# The $g$ tensor of a Kramers doublet and the sign of $g_Xg_Yg_Z$

The Zeeman interaction of a Kramers doublet is described by a $3\times3$ matrix $g$ whose entries depend on the two states chosen as a basis. I want to find the quantities that do not depend on this choice, express them through matrix elements of the magnetic moment, and work out how each enters the response of the doublet.

## 1. Premises and conventions

I use three premises.

1. The ion has an odd number of electrons. The antiunitary time-reversal operator $\Theta$ then obeys $\Theta^2=-1$, and I take it to commute with the zero-field Hamiltonian $H_0$.
2. The level of $H_0$ under study is twofold degenerate and separated from the other levels by a nonzero gap. Its projector is $P$.
3. The magnetic moment $\boldsymbol\mu$ is a Hermitian vector operator with $\Theta\mu_a\Theta^{-1}=-\mu_a$. I treat the interaction $-\boldsymbol\mu\cdot\mathbf B$ in first-order degenerate perturbation theory.

Spatial axes are orthonormal and right-handed. The indices $a,b,c,d$ run over laboratory axes $x,y,z$, and I reserve $X,Y,Z$ for the principal axes found below. The indices $k,l,p,q$ run over the pseudospin components $1,2,3$. Repeated indices of both kinds are summed. Angular momenta are in units of $\hbar$, and $\mu_B>0$.

For an orthonormal basis $|1\rangle,|2\rangle$ of the doublet I define the $2\times2$ matrices

$$(m_a)_{ij}=\langle i|\mu_a|j\rangle .$$

They represent $P\mu_aP$, and by premise 3 the Hamiltonian of the doublet is $H=-B_am_a$.

The pseudospin is $S_k=\sigma_k/2$, with the standard Pauli matrices written in this same basis. From $S_kS_l=\tfrac14\delta_{kl}+\tfrac i2\epsilon_{klp}S_p$ and $\operatorname{tr}S_k=0$ I get

$$[S_k,S_l]=i\epsilon_{klp}S_p,\qquad \operatorname{tr}(S_kS_l)=\tfrac12\delta_{kl},\qquad \operatorname{tr}(S_kS_lS_p)=\tfrac i4\epsilon_{klp}. \tag{1}$$

## 2. The moment is linear in the pseudospin

Let $\psi$ be a normalised state of the doublet. By premise 1, $\Theta\psi$ has the same energy. Antiunitarity means $\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle$. Putting $\phi=\Theta\psi$ and using $\Theta^2=-1$ gives $-\langle\psi|\Theta\psi\rangle=\langle\psi|\Theta\psi\rangle$, so the two states are orthogonal. By premise 2 they span the doublet.

Because the moment is odd under time reversal and Hermitian,

$$\langle\Theta\psi|\mu_a\Theta\psi\rangle=-\langle\Theta\psi|\Theta\mu_a\psi\rangle=-\langle\mu_a\psi|\psi\rangle=-\langle\psi|\mu_a\psi\rangle .$$

Thus $\operatorname{tr}m_a=0$ in this basis, and hence in every orthonormal basis of the doublet. A traceless Hermitian $2\times2$ matrix is a real linear combination of the Pauli matrices. I can therefore define nine real numbers $g_{ak}$ by

$$m_a=-\mu_B\,g_{ak}S_k,\qquad g_{ak}=-\frac{2}{\mu_B}\operatorname{tr}(m_aS_k), \tag{2}$$

where the second form follows from (1). The Hamiltonian becomes

$$H=\mu_B\,B_a\,g_{ak}S_k. \tag{3}$$

The minus sign in (2) is my sign convention: a free electron spin, in its usual basis, has $g$ equal to a positive multiple of the unit matrix. The first index of $g$ refers to space and the second to the doublet basis, and nothing in the construction makes $g$ symmetric.

## 3. What a change of basis does

Take a new basis $|i'\rangle=\sum_j|j\rangle U_{ji}$ with $U$ unitary. The moment matrices become $m_a'=U^\dagger m_aU$. Each $U^\dagger S_kU$ is Hermitian and traceless, so

$$U^\dagger S_kU=R_{kl}S_l$$

with a real matrix $R$. Traces of products are unchanged by $U$. Applied to the product of two factors in (1), this gives $R_{kp}R_{lp}=\delta_{kl}$, so $R$ is orthogonal. Applied to $S_1S_2S_3$, it gives

$$\tfrac i4=\tfrac i4\,\epsilon_{klp}R_{1k}R_{2l}R_{3p}=\tfrac i4\det R .$$

Hence $\det R=+1$: no choice of basis produces an improper transformation of the pseudospin.

Conversely, every proper rotation can be reached. For $U=e^{-i\varphi S_3}$ I find

$$U^\dagger S_1U=S_1\cos\varphi-S_2\sin\varphi,\qquad U^\dagger S_2U=S_1\sin\varphi+S_2\cos\varphi ,$$

with $S_3$ unchanged. Cyclic permutation gives the rotations about the other two axes, and products of these generate $SO(3)$.

Inserting $U^\dagger S_kU$ into (2) gives $g'=gR$. A proper rotation $O$ of the spatial axes acts independently, as $m_a\to O_{ab}m_b$. The combined freedom is

$$g\;\to\;O\,g\,R,\qquad O,R\in SO(3). \tag{4}$$

## 4. The tensor $G$ and the splitting

The matrix $R$ cancels in $G=gg^T$, since $gRR^Tg^T=gg^T$. Under a rotation of the axes $G\to OGO^T$, so $G$ is a symmetric second-rank tensor in space. To express it through the moment I use (1) and (2):

$$\operatorname{tr}(m_am_b)=\mu_B^2\,g_{ak}g_{bl}\,\tfrac12\delta_{kl}=\tfrac12\mu_B^2\,(gg^T)_{ab}.$$

Writing out the trace gives the first result,

$$\boxed{\,G_{ab}=(gg^T)_{ab}=\frac{2}{\mu_B^2}\sum_{i,j=1}^{2}\langle i|\mu_a|j\rangle\langle j|\mu_b|i\rangle\,} \tag{5}$$

in any orthonormal basis of the doublet.

Now let $\mathbf B=B\mathbf n$, with $B>0$ and $\mathbf n$ a unit vector. Equation (3) reads $H=\mu_BB\,v_kS_k$ with $\mathbf v=g^T\mathbf n$. The product rule for the $S_k$ gives $(v_kS_k)^2=|\mathbf v|^2/4$, and $H$ is traceless, so the energies are

$$E_\pm=\pm\tfrac12\mu_BB\,g_n,\qquad g_n=\sqrt{n_aG_{ab}n_b}. \tag{6}$$

A symmetric matrix is determined by its quadratic form. The splittings for all field directions therefore determine $G$, and they contain nothing beyond $G$. In particular, $g$ and $-g$ give the same splittings. Their determinants are opposite, whereas (4) leaves $\det g$ unchanged, so for $\det g\ne0$ no change of basis turns one into the other. Since $\det G=(\det g)^2$, the information that $G$ lacks includes the sign

$$s=\operatorname{sgn}\det g .$$

From here on I assume $\det g\neq0$, so that $s$ is defined and $G$ is positive definite.

## 5. Principal values and their signs

I choose the axes $X,Y,Z$ along orthonormal eigenvectors of $G$, reversing one if necessary to make the set right-handed. In these axes $G=D^2$, with $D$ diagonal and positive. The matrix $W=D^{-1}g$ satisfies

$$WW^T=D^{-1}GD^{-1}=1,\qquad \det W=s .$$

Then $R=sW^T$ is orthogonal with determinant $s^3\cdot s=1$. By section 3 it belongs to some change of basis, and in that basis

$$gR=DW\,sW^T=sD. \tag{7}$$

So $g$ can be made diagonal. I call the entries of any such diagonal form $g_X,g_Y,g_Z$, which means

$$m_X=-\mu_Bg_XS_1,\qquad m_Y=-\mu_Bg_YS_2,\qquad m_Z=-\mu_Bg_ZS_3. \tag{8}$$

Their squares are the eigenvalues of $G$, and their product is $\det g$.

The diagonal form is not unique. The choice $U=\sigma_3$, which reverses the sign of $|2\rangle$, has $R=\operatorname{diag}(-1,-1,1)$ and reverses both $g_X$ and $g_Y$. The choices $U=\sigma_1$ and $U=\sigma_2$ reverse the other two pairs. The eight sign patterns of $(g_X,g_Y,g_Z)$ thus fall into two classes of four, one for each sign of the product, and all patterns within a class describe the same doublet.

It follows that $G$ fixes only the magnitudes $|g_X|,|g_Y|,|g_Z|$ and the principal axes, that the sign of a single principal value is a convention, and that the sign of the product is not. There is also no further invariant. Two doublets with the same $G$ and the same $s$ both reduce to (7), so they have identical moment matrices in suitable bases.

## 6. The sign from the commutator

The trace in (5) is symmetric in $a$ and $b$ and so does not involve the commutator of $m_a$ and $m_b$. I compute that commutator from (8) and (1):

$$[m_X,m_Y]=\mu_B^2g_Xg_Y[S_1,S_2]=i\mu_B^2g_Xg_YS_3 .$$

Eliminating $S_3=-m_Z/(\mu_Bg_Z)$ gives the second result,

$$\boxed{\,[m_X,m_Y]=-i\mu_B\,\frac{g_Xg_Y}{g_Z}\,m_Z\,} \tag{9}$$

together with its cyclic permutations. The pseudospin has dropped out. Both sides transform as $U^\dagger(\cdots)U$, so (9) holds in every basis of the doublet, and I do not have to construct the basis of (8) to use it. Multiplying by $m_Z$ and taking the trace isolates the coefficient:

$$\kappa\equiv\frac{g_Xg_Y}{g_Z}=\frac{i}{\mu_B}\,\frac{\operatorname{tr}\big([m_X,m_Y]\,m_Z\big)}{\operatorname{tr}(m_Z^2)}. \tag{10}$$

Because $\kappa=g_Xg_Yg_Z/g_Z^2$, its sign is $s$. The right-handed choice of axes matters here, since replacing $m_Z$ by $-m_Z$ would reverse the right side of (10).

I can also avoid finding the principal axes. The triple trace in (1) gives, in any right-handed frame,

$$\operatorname{tr}(m_xm_ym_z)=-\mu_B^3\,\tfrac i4\,\epsilon_{klp}\,g_{xk}g_{yl}g_{zp}=-\tfrac i4\mu_B^3\det g ,$$

and therefore

$$\boxed{\,g_Xg_Yg_Z=\det g=\frac{4i}{\mu_B^3}\operatorname{tr}(m_xm_ym_z)\,} \tag{11}$$

For the dynamics I need (9) in a general frame. I start from $[m_a,m_b]=i\mu_B^2\,\epsilon_{klq}g_{ak}g_{bl}S_q$. The determinant identity $\epsilon_{klp}g_{ak}g_{bl}g_{cp}=\epsilon_{abc}\det g$, multiplied by $(g^{-1})_{qc}$, gives

$$\epsilon_{klq}\,g_{ak}g_{bl}=\det g\;\epsilon_{abc}\,(g^{-1})_{qc}.$$

Inverting (2) gives $S_q=-(g^{-1})_{qd}\,m_d/\mu_B$, and $(g^{-1})_{qc}(g^{-1})_{qd}=(G^{-1})_{cd}$. Together these yield

$$[m_a,m_b]=-i\mu_B\det g\;\epsilon_{abc}\,(G^{-1})_{cd}\,m_d . \tag{12}$$

In the principal frame $(G^{-1})_{ZZ}=1/g_Z^2$, and (12) reduces to (9).

## 7. What the sign controls

### Sense of precession

The Heisenberg equation with $H=-B_bm_b$ is $\dot m_a=(i/\hbar)[H,m_a]=(i/\hbar)B_b[m_a,m_b]$. With (12), the expectation value $\mathbf M=\langle\mathbf m\rangle$ obeys

$$\dot{\mathbf M}=\frac{\mu_B\det g}{\hbar}\;\mathbf B\times\big(G^{-1}\mathbf M\big).$$

For a field along $+Z$ the transverse components satisfy

$$\dot M_X=-\frac{\mu_BB\det g}{\hbar}\,\frac{M_Y}{g_Y^2},\qquad \dot M_Y=\frac{\mu_BB\det g}{\hbar}\,\frac{M_X}{g_X^2}.$$

They oscillate at the angular frequency $\mu_BB|g_Z|/\hbar$, in agreement with (6). The sense of the motion follows from

$$M_X\dot M_Y-M_Y\dot M_X=\frac{\mu_BB\det g}{\hbar}\left(\frac{M_X^2}{g_X^2}+\frac{M_Y^2}{g_Y^2}\right). \tag{13}$$

Seen from the tip of $\mathbf B$, the transverse moment turns anticlockwise for $s=+1$ and clockwise for $s=-1$.

### Absorption from a rotating field

Now let the static field have any direction, and lay the laboratory $z$ axis along it, so that $g_n^2=G_{zz}$. I add a field $B_1(\cos\omega t,\sin\omega t,0)$ with $\omega>0$, which turns anticlockwise. With $m_\pm=m_x\pm im_y$ its coupling is

$$-\tfrac12B_1\big(m_+e^{-i\omega t}+m_-e^{i\omega t}\big).$$

In first-order time-dependent perturbation theory the term in $e^{-i\omega t}$ drives absorption from the lower state $|\ell\rangle$ to the upper state $|u\rangle$. Reversing the rotation exchanges $m_+$ and $m_-$. The absorption rates for the anticlockwise and clockwise fields are thus proportional, with a common factor, to

$$I_\pm=|\langle u|m_\pm|\ell\rangle|^2=\langle\ell|m_\mp m_\pm|\ell\rangle-|\langle\ell|m_\pm|\ell\rangle|^2 ,$$

where I used completeness within the doublet.

In the lower state the pseudospin is antiparallel to $\mathbf v=g^T\mathbf n$. Hence $\langle\ell|S_k|\ell\rangle=-g_{zk}/(2g_n)$, and (2) gives $\langle\ell|m_a|\ell\rangle=\mu_BG_{az}/(2g_n)$.

The two diagonal elements $\langle\ell|m_\pm|\ell\rangle$ are complex conjugates, so they cancel in the difference $I_+-I_-$. Using $[m_-,m_+]=2i[m_x,m_y]$ and (12), I obtain

$$I_+-I_-=2\mu_B\det g\;(G^{-1})_{zd}\,\frac{\mu_BG_{dz}}{2g_n}=\mu_B^2\,\frac{\det g}{g_n}. \tag{14}$$

For the sum I use $m_-m_++m_+m_-=2(m_x^2+m_y^2)$, together with $m_x^2=\mu_B^2G_{xx}/4$ and $m_y^2=\mu_B^2G_{yy}/4$:

$$I_++I_-=\frac{\mu_B^2}{2}\left(G_{xx}+G_{yy}-\frac{G_{xz}^2+G_{yz}^2}{G_{zz}}\right). \tag{15}$$

The sum is fixed by $G$, and the difference has the sign $s$ for every direction of the static field. Two doublets with equal $G$ and opposite $s$ therefore resonate at the same frequency, with the strengths of the two circular polarisations exchanged.

## 8. Both signs occur within one multiplet

Within a multiplet of angular momentum $J$, the Wigner–Eckart theorem gives the operator equivalent $\boldsymbol\mu=-g_J\mu_B\mathbf J$, where $g_J$ is the Landé factor. The unprojected components obey $[\mu_x,\mu_y]=-i\mu_Bg_J\mu_z$. This is a different relation from (9), because projection does not preserve products. With $P'=1-P$,

$$[P\mu_xP,P\mu_yP]=P[\mu_x,\mu_y]P-P\mu_xP'\mu_yP+P\mu_yP'\mu_xP .$$

The last two terms pass through states outside the doublet. To show that they can reverse the sign, I take $J=15/2$, Condon–Shortley phases and $\Theta|M_J\rangle=(-1)^{J-M_J}|{-M_J}\rangle$, and consider the Kramers pair

$$|1\rangle=\cos\theta\,|\tfrac32\rangle+\sin\theta\,|{-\tfrac52}\rangle,\qquad |2\rangle=\cos\theta\,|{-\tfrac32}\rangle+\sin\theta\,|\tfrac52\rangle .$$

The ladder elements $\langle\tfrac32|J_-|\tfrac52\rangle$ and $\langle-\tfrac52|J_-|{-\tfrac32}\rangle$ both equal $\sqrt{60}$. Therefore

$$\langle1|J_-|2\rangle=\sqrt{60}\,\sin2\theta,\qquad \langle1|J_+|2\rangle=0,\qquad \langle1|J_z|1\rangle=2\cos2\theta-\tfrac12 ,$$

while $J_\pm$ have no diagonal elements and $J_z$ has no off-diagonal ones. With $J_\pm=J_x\pm iJ_y$, comparison with (2) shows that $g$ is already diagonal:

$$g_X=-g_Y=\sqrt{60}\,g_J\sin2\theta,\qquad g_Z=g_J(4\cos2\theta-1).$$

The product is

$$g_Xg_Yg_Z=60\,g_J^3\sin^22\theta\,(1-4\cos2\theta).$$

For $g_J>0$ and $\sin2\theta\neq0$ it is negative when $\cos2\theta>1/4$ and positive when $\cos2\theta<1/4$. The sign is thus a property of the doublet's wave functions, and $g_J$ does not determine it.

## 9. Numerical illustration: a model of Er³⁺ in Y₂SiO₅

I model the erbium ion as a $4f^{11}$ configuration confined to its Hund's-rule multiplet $^4I_{15/2}$, with orbital angular momentum 6, spin $3/2$ and $J=15/2$. With an electron spin $g$ factor of 2, Landé's formula gives $g_J=6/5$. I represent the host by an assumed crystal field, made of a cubic part and a second-rank distortion whose axes are tilted from the cubic ones:

$$H_0=b_4\,(O_4^0+5\,O_4^4)+b_6\,(O_6^0-21\,O_6^4)+Q_{ab}J_aJ_b ,$$

where $Q$ is real and symmetric. With $\lambda=J(J+1)$ and braces for the anticommutator, the Stevens operator equivalents are

$$O_4^0=35J_z^4-(30\lambda-25)J_z^2+3\lambda^2-6\lambda,\qquad O_4^4=\tfrac12(J_+^4+J_-^4),$$

$$O_6^0=231J_z^6-(315\lambda-735)J_z^4+(105\lambda^2-525\lambda+294)J_z^2-5\lambda^3+40\lambda^2-60\lambda,$$

$$O_6^4=\tfrac14\{11J_z^2-\lambda-38,\;J_+^4+J_-^4\}.$$

Each term of $H_0$ is even under time reversal, as premise 1 requires. All the coefficients below are assumed, so the results belong to this model and are not values for the real crystal.

| Assumed coefficient | Value (meV) |
|---|---|
| $b_4$ | −0.0015 |
| $b_6$ | 0.000005 |
| $Q_{xx}$, $Q_{yy}$, $Q_{zz}$ | 0.03, −0.01, −0.02 |
| $Q_{xy}$, $Q_{xz}$, $Q_{yz}$ | 0.05, −0.04, 0.06 |

Diagonalising the $16\times16$ matrix gives a twofold ground level, with the next level 3.90 meV higher, so premise 2 holds. I take one ground-state eigenvector and its time reverse as the basis and form the matrices $m_a$. Equation (5) gives the tensor $G$:

| | $x$ | $y$ | $z$ |
|---|---|---|---|
| $x$ | 5.27 | 2.78 | -2.35 |
| $y$ | 2.78 | 51.59 | -19.61 |
| $z$ | -2.35 | -19.61 | 71.64 |

I label its principal axes in order of increasing eigenvalue. The square roots of the eigenvalues are $|g_X|$ = 2.25, $|g_Y|$ = 6.29 and $|g_Z|$ = 9.15, and their product is 130.

The commutator (10), evaluated in the right-handed principal frame, gives $\kappa$ = −1.55. The triple trace (11), evaluated in the original frame, gives $\det g$ = −130, which equals $\kappa g_Z^2$. Both are negative, so $s=-1$ although $g_J$ is positive. I may assign a minus sign to all three principal values or to any one of them.

For a static field of 0.01 T along $z$, equation (6) gives $g_n$ = 8.46 and a resonance frequency of 1.185 GHz. Diagonalising $H_0+g_J\mu_BBJ_z$ in the whole multiplet gives 1.185 GHz. Equations (14) and (15) give $I_+/\mu_B^2$ = 5.18 and $I_-/\mu_B^2$ = 20.5, in agreement with the matrix elements between the two Zeeman states.

The model doublet therefore absorbs from the clockwise field 3.96 times as strongly as from the anticlockwise one, and by (13) its moment precesses clockwise about a field along $Z$. A doublet with the same $G$ and $s=+1$ would have the same splitting in every direction, with the polarisation preference and the sense of precession both reversed.

The absorption strengths $I_\pm/\mu_B^2$ of the model doublet, from (14) and (15) with $\det g$ = −130, are plotted as the static field turns from the principal axis $Z$ to $X$, with the rotating field kept perpendicular to it. The clockwise strength $I_-$ is the larger at every angle, and the difference is greatest along $X$, where $g_n$ falls to 2.25. Reversing $s$ at fixed $G$ would exchange the two curves and leave their mean unchanged.

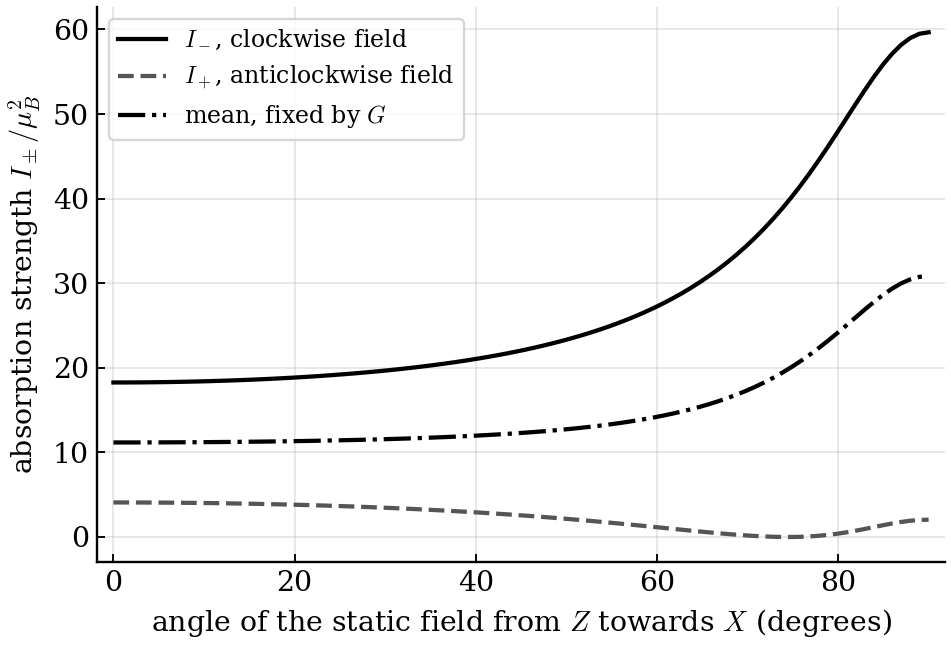

